# Green's function and self-energy of the half-filled Hubbard dimer

## 1. Premises and conventions

The Hubbard dimer consists of two equivalent sites, such as two donors, with one orbital each. The orbitals are orthonormal, and their common energy is the zero of energy. An electron hops between the sites with amplitude $-t$, two electrons on the same site repel with energy $U$, and electrons on different sites do not interact:

$$H=-t\sum_\sigma\left(f^\dagger_{1\sigma}f_{2\sigma}+f^\dagger_{2\sigma}f_{1\sigma}\right)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow}. \tag{1}$$

Here $f^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, and $n_{i\sigma}=f^\dagger_{i\sigma}f_{i\sigma}$. We take $t>0$, $U>0$, zero temperature and half filling, meaning two electrons. The empty state is $|0\rangle$, and the normalised two-electron ground state is $|\Psi_0\rangle$, with energy $E_0$. We set $\hbar=1$, so frequencies are energies.

For orbitals $k,l$ of the same spin, the time-ordered Green's function is defined as

$$G_{kl}(\tau)=-i\langle\Psi_0|\,T f_k(\tau)f_l^\dagger(0)\,|\Psi_0\rangle ,$$

where $f_k(\tau)=e^{iH\tau}f_ke^{-iH\tau}$. The symbol $T$ puts the later operator on the left, with a minus sign if the two are exchanged.

For $\tau>0$ an electron is added first, so we insert the three-electron eigenstates $|m\rangle$ and obtain phases $e^{-i(E_m-E_0)\tau}$. For $\tau<0$ an electron is removed first, and the one-electron eigenstates $|n\rangle$ give phases $e^{-i(E_0-E_n)\tau}$. Integrating over $\tau$ with the factor $e^{i\omega\tau-\eta|\tau|}$, where $\eta\to0^+$, yields the Lehmann representation:

$$G_{kl}(\omega)=\sum_m\frac{\langle\Psi_0|f_k|m\rangle\langle m|f_l^\dagger|\Psi_0\rangle}{\omega-(E_m-E_0)+i\eta}+\sum_n\frac{\langle\Psi_0|f_l^\dagger|n\rangle\langle n|f_k|\Psi_0\rangle}{\omega-(E_0-E_n)-i\eta}. \tag{2}$$

The poles are thus the energies at which an electron can be added or removed, and the numerators are their weights. We write $G(z)$ for this function with $\omega\pm i\eta$ replaced by a complex energy $z$. Evaluating it requires the eigenstates for one, two and three electrons.

## 2. One and three electrons

Define bonding and antibonding operators

$$b_\sigma=\frac{f_{1\sigma}+f_{2\sigma}}{\sqrt2},\qquad a_\sigma=\frac{f_{1\sigma}-f_{2\sigma}}{\sqrt2}.$$

The hopping term becomes $-t\sum_\sigma(b^\dagger_\sigma b_\sigma-a^\dagger_\sigma a_\sigma)$. A single electron has no partner to repel, so $b^\dagger_\sigma|0\rangle$ has energy $-t$ and $a^\dagger_\sigma|0\rangle$ has energy $+t$.

Three electrons on two sites fill one site and leave one electron on the other. The interaction therefore equals $U$ in every configuration, and the eigenstates of the hopping term are eigenstates of $H$. The state $a^\dagger_\uparrow b^\dagger_\uparrow b^\dagger_\downarrow|0\rangle$ has energy $U-t$, and $b^\dagger_\uparrow a^\dagger_\uparrow a^\dagger_\downarrow|0\rangle$ has energy $U+t$. Each has a spin-reversed partner of the same energy.

## 3. The two-electron ground state

Two electrons in four spin orbitals have six states: one spin triplet and three singlets.

The triplet member $b^\dagger_\uparrow a^\dagger_\uparrow|0\rangle$ has hopping energy $-t+t=0$ and no doubly occupied site, so its energy is zero. Since $H$ is invariant under spin rotations, all three members have this energy.

The singlet that is odd under exchange of the sites is

$$\tfrac{1}{\sqrt2}\left(b^\dagger_\uparrow a^\dagger_\downarrow+a^\dagger_\uparrow b^\dagger_\downarrow\right)|0\rangle=\tfrac{1}{\sqrt2}\left(f^\dagger_{1\uparrow}f^\dagger_{1\downarrow}-f^\dagger_{2\uparrow}f^\dagger_{2\downarrow}\right)|0\rangle .$$

The left side shows that its hopping energy is zero, and the right side shows that its interaction energy is $U$.

The two remaining singlets are $|B\rangle=b^\dagger_\uparrow b^\dagger_\downarrow|0\rangle$ and $|A\rangle=a^\dagger_\uparrow a^\dagger_\downarrow|0\rangle$. Expanding in site operators gives $|B\rangle=(|D\rangle+|C\rangle)/\sqrt2$ and $|A\rangle=(|D\rangle-|C\rangle)/\sqrt2$, with

$$|D\rangle=\tfrac{1}{\sqrt2}\left(f^\dagger_{1\uparrow}f^\dagger_{1\downarrow}+f^\dagger_{2\uparrow}f^\dagger_{2\downarrow}\right)|0\rangle,\qquad |C\rangle=\tfrac{1}{\sqrt2}\left(f^\dagger_{1\uparrow}f^\dagger_{2\downarrow}+f^\dagger_{2\uparrow}f^\dagger_{1\downarrow}\right)|0\rangle .$$

The interaction gives $U$ on the doubly occupied state $|D\rangle$ and zero on the covalent state $|C\rangle$. All four of its matrix elements in the basis $|B\rangle,|A\rangle$ are therefore $U/2$. Adding the hopping energies $\mp2t$ gives

$$H=\begin{pmatrix}U/2-2t&U/2\\U/2&U/2+2t\end{pmatrix}. \tag{3}$$

The eigenvalues obey $(E-U/2)^2=4t^2+U^2/4$, and the lower one is

$$E_0=\frac{U-c}{2},\qquad c=\sqrt{U^2+16t^2}. \tag{4}$$

Because $c>U$, this energy is negative. It lies below the other levels $0$, $U$ and $(U+c)/2$, so the ground state is a nondegenerate singlet.

Write $|\Psi_0\rangle=u|B\rangle-v|A\rangle$ with $u,v>0$. The second row of the eigenvalue equation reads $(U/2)u=(2t+c/2)v$, so $v/u=U/(c+4t)$. Squaring and using $U^2=(c-4t)(c+4t)$ gives $v^2/u^2=(c-4t)/(c+4t)$. With $u^2+v^2=1$,

$$u^2=\frac12\left(1+\frac{4t}{c}\right),\qquad v^2=\frac12\left(1-\frac{4t}{c}\right). \tag{5}$$

## 4. The Green's function

A singlet has the same Green's function for both spins, so we choose spin up. The four operators act on the ground state as follows:

$$b_\uparrow|\Psi_0\rangle=u\,b^\dagger_\downarrow|0\rangle,\qquad b^\dagger_\uparrow|\Psi_0\rangle=-v\,b^\dagger_\uparrow a^\dagger_\uparrow a^\dagger_\downarrow|0\rangle,$$

$$a_\uparrow|\Psi_0\rangle=-v\,a^\dagger_\downarrow|0\rangle,\qquad a^\dagger_\uparrow|\Psi_0\rangle=u\,a^\dagger_\uparrow b^\dagger_\uparrow b^\dagger_\downarrow|0\rangle .$$

Each result is proportional to a single eigenstate from Section 2 and contributes one pole to Eq. (2). The bonding and antibonding operators lead to orthogonal eigenstates, so $G_{ab}=G_{ba}=0$.

| Channel | Process | Final energy | Pole | Weight |
|---|---|---|---|---|
| bonding | removal | $-t$ | $E_0+t=U/2+t-c/2$ | $u^2$ |
| bonding | addition | $U+t$ | $U+t-E_0=U/2+t+c/2$ | $v^2$ |
| antibonding | addition | $U-t$ | $U-t-E_0=U/2-t+c/2$ | $u^2$ |
| antibonding | removal | $+t$ | $E_0-t=U/2-t-c/2$ | $v^2$ |

Label the bonding channel by $s=+1$ and the antibonding channel by $s=-1$. The two diagonal elements are then

$$\boxed{G_s(z)=\frac{\tfrac12(1+4t/c)}{z-U/2-st+sc/2}+\frac{\tfrac12(1-4t/c)}{z-U/2-st-sc/2}} \tag{6}$$

The weights in each channel add to one. We call the poles with the larger weight $u^2$ quasiparticle poles and those with weight $v^2$ satellites.

The four poles are symmetric about $\mu=U/2$, which we take as the chemical potential. Since $c>4t$, the addition poles lie above $\mu$ and the removal poles below it. The time-ordered function is therefore recovered with $z=\omega+i\eta\,\mathrm{sgn}(\omega-\mu)$.

The gap is the lowest addition energy minus the highest removal energy:

$$E_g=\left(\frac U2-t+\frac c2\right)-\left(\frac U2+t-\frac c2\right)=c-2t. \tag{7}$$

Each satellite lies a further $2t$ beyond a gap edge.

## 5. The self-energy

Dyson's equation defines the self-energy as $\Sigma_s=(G_s^0)^{-1}-G_s^{-1}$. The reference $G^0_s=1/(z+st)$ is the Green's function of the hopping term alone, so $\Sigma_s$ contains the whole effect of $U$.

Set $x=z-U/2-st$ and put Eq. (6) over a common denominator. Using $u^2-v^2=4t/c$,

$$G_s=\frac{x-s(c/2)(u^2-v^2)}{x^2-c^2/4}=\frac{x-2st}{x^2-c^2/4}.$$

By Eq. (4), the denominator equals $(x-2st)(x+2st)-U^2/4$. Hence

$$G_s^{-1}=x+2st-\frac{U^2/4}{x-2st}=z+st-\frac U2-\frac{U^2/4}{z-U/2-3st}.$$

Subtracting this from $z+st$ gives

$$\boxed{\Sigma_s(z)=\frac U2+\frac{U^2/4}{z-U/2-3st}} \tag{8}$$

No expansion in $U$ or $t$ was made. Equations (6) to (8) are therefore exact for the Hamiltonian (1) with two electrons at zero temperature, for any positive $t$ and $U$.

## 6. Consequences

**Static and dynamic parts.** Each site holds on average half an electron of each spin, so the constant $U/2$ is the Hartree energy $U\langle n_{i\downarrow}\rangle$ felt by a spin-up electron. Taken alone, it gives the levels $\epsilon_b=U/2-t$ and $\epsilon_a=U/2+t$, with gap $2t$. The remaining part of the gap, $c-4t$, comes from the energy-dependent term.

The pole of the bonding self-energy lies at $U/2+3t=2\epsilon_a-\epsilon_b$, the Hartree energy of two antibonding electrons and one bonding hole. Its residue is the square of the coupling $U/2$ in Eq. (3).

**Quasiparticle weight.** By Dyson's equation, the residue of $G_s$ at a pole is $Z=1/(1-d\Sigma_s/dz)$. At the quasiparticle pole, $z-U/2-3st=-s(c+4t)/2$, so $-d\Sigma_s/dz=U^2/(c+4t)^2=v^2/u^2$. This gives $Z=u^2$, in agreement with Eq. (6).

**Intersite self-energy.** Transforming back to the sites gives

$$\Sigma_{12}=\frac{\Sigma_{+}-\Sigma_{-}}{2}=\frac{3tU^2/4}{(z-U/2)^2-9t^2}.$$

The self-energy thus connects the two sites although the interaction acts within each site.

**Limits.** For $U\ll t$, expanding the square root gives $E_g\approx2t+U^2/(8t)$, and $Z\to1$. For $t\ll U$ it gives $E_g\approx U-2t+8t^2/U$, and $Z\to1/2$.

**Smallest gap.** At fixed $U$, the derivative $dE_g/dt=16t/c-2$ vanishes at $c=8t$, that is, at $t=U/(4\sqrt3)$. The second derivative $16U^2/c^3$ is positive, so this is the minimum. There $E_g=\sqrt3\,U/2$ and $Z=3/4$.

## 7. Illustration: two phosphorus donors in silicon

We model each donor as a unit positive charge that binds an electron in a single isotropic conduction valley. Its ground-state envelope is $\phi_i=e^{-r_i/r_0}/\sqrt{\pi r_0^3}$, with energy $E_{1s}$, where $r_i$ is the distance from donor $i$. The radius $r_0$ is an assumed 2 nm. For screening we adopt the compiled room-temperature static dielectric constant of silicon, $\varepsilon_r$ = 11.7 (Ioffe Institute). The Coulomb energy scale $W=e^2/(4\pi\varepsilon_0\varepsilon_r r_0)$ is then 61.5 meV. All numbers below belong to this model.

For a separation $R=\rho r_0$, integration in the spheroidal coordinates $(r_1\pm r_2)/R$ gives

$$S=\langle\phi_1|\phi_2\rangle=\left(1+\rho+\rho^2/3\right)e^{-\rho},$$

$$J=\langle\phi_1|\frac{r_0}{r_2}|\phi_1\rangle=\frac{1-(1+\rho)e^{-2\rho}}{\rho},\qquad K=\langle\phi_1|\frac{r_0}{r_1}|\phi_2\rangle=(1+\rho)e^{-\rho}.$$

For one electron in the field of both donors, the diagonal matrix element is $E_{1s}-WJ$ and the off-diagonal one is $E_{1s}S-WK$. The normalised combinations of $\phi_1\pm\phi_2$ therefore have energies $E_{1s}-W(J\pm K)/(1\pm S)$. We take their midpoint as the energy zero and identify their splitting with $2t$:

$$t=W\,\frac{K-SJ}{1-S^2}. \tag{9}$$

For $U$ we adopt, at every separation, the repulsion of two electrons in the envelope of an isolated donor. The potential energy of an electron at distance $\rho r_0$ from the centre of that charge cloud is $WJ(\rho)$. Averaging it over the envelope gives

$$U=W\int_0^\infty4\rho^2e^{-2\rho}J(\rho)\,d\rho=\frac58W,$$

which is 38.5 meV. Equations (5), (7) and (9) then give:

| $R$ (nm) | $t$ (meV) | $U/t$ | Hartree gap $2t$ (meV) | Gap $E_g$ (meV) | $Z$ |
|---|---|---|---|---|---|
| 4 | 12.1 | 3.18 | 24.2 | 37.6 | 0.891 |
| 6 | 5.89 | 6.53 | 11.8 | 33.3 | 0.761 |
| 8 | 2.83 | 13.6 | 5.66 | 34.4 | 0.641 |
| 10 | 1.31 | 29.3 | 2.62 | 36.2 | 0.568 |
| 14 | 0.254 | 151 | 0.508 | 38.0 | 0.513 |

The Hartree gap falls from row to row. The gap $E_g$ passes through its minimum of 33.3 meV at a separation of 6.17 nm and then rises toward $U$.

The exact gap $E_g$ and the Hartree gap $2t$ are compared in the figure as functions of the separation $R$, at fixed $r_0$ = 2 nm and $U$ = 38.5 meV. Their difference $c-4t$, which comes from the energy-dependent part of the self-energy, grows toward $U$ as the Hartree gap falls toward zero. The two trends balance at the shallow minimum of $E_g$ at 6.17 nm, and at large separation the energy-dependent part supplies nearly the whole gap.

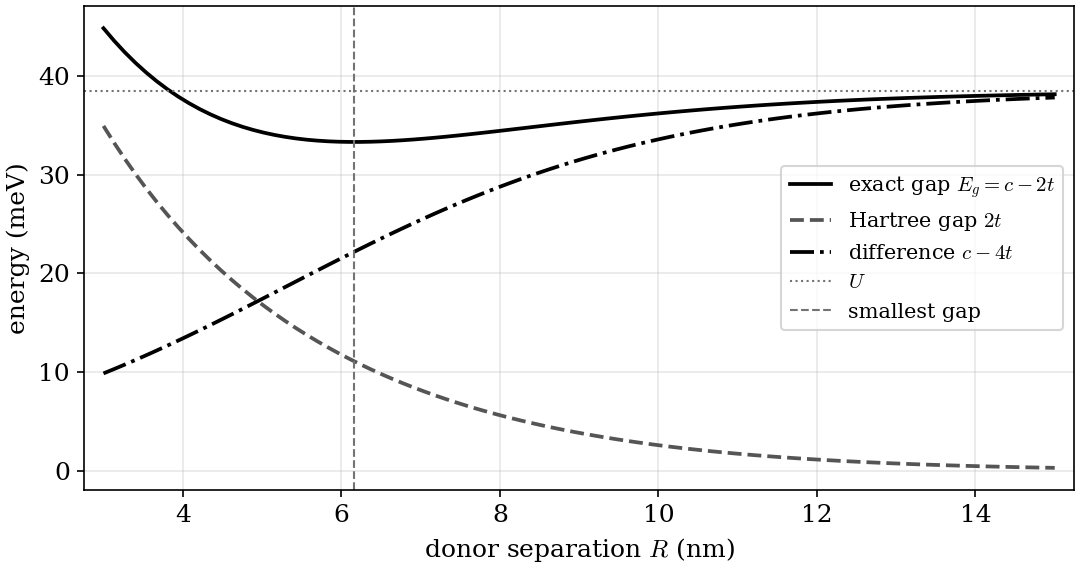

At 10 nm the quasiparticle poles lie at ±18.1 meV from $\mu$, each with weight 0.568. The satellites lie at ±20.7 meV, each with weight 0.432, and the self-energy poles lie at ±3.94 meV. At this separation the energy-dependent part of the self-energy supplies 33.6 meV of the 36.2 meV gap.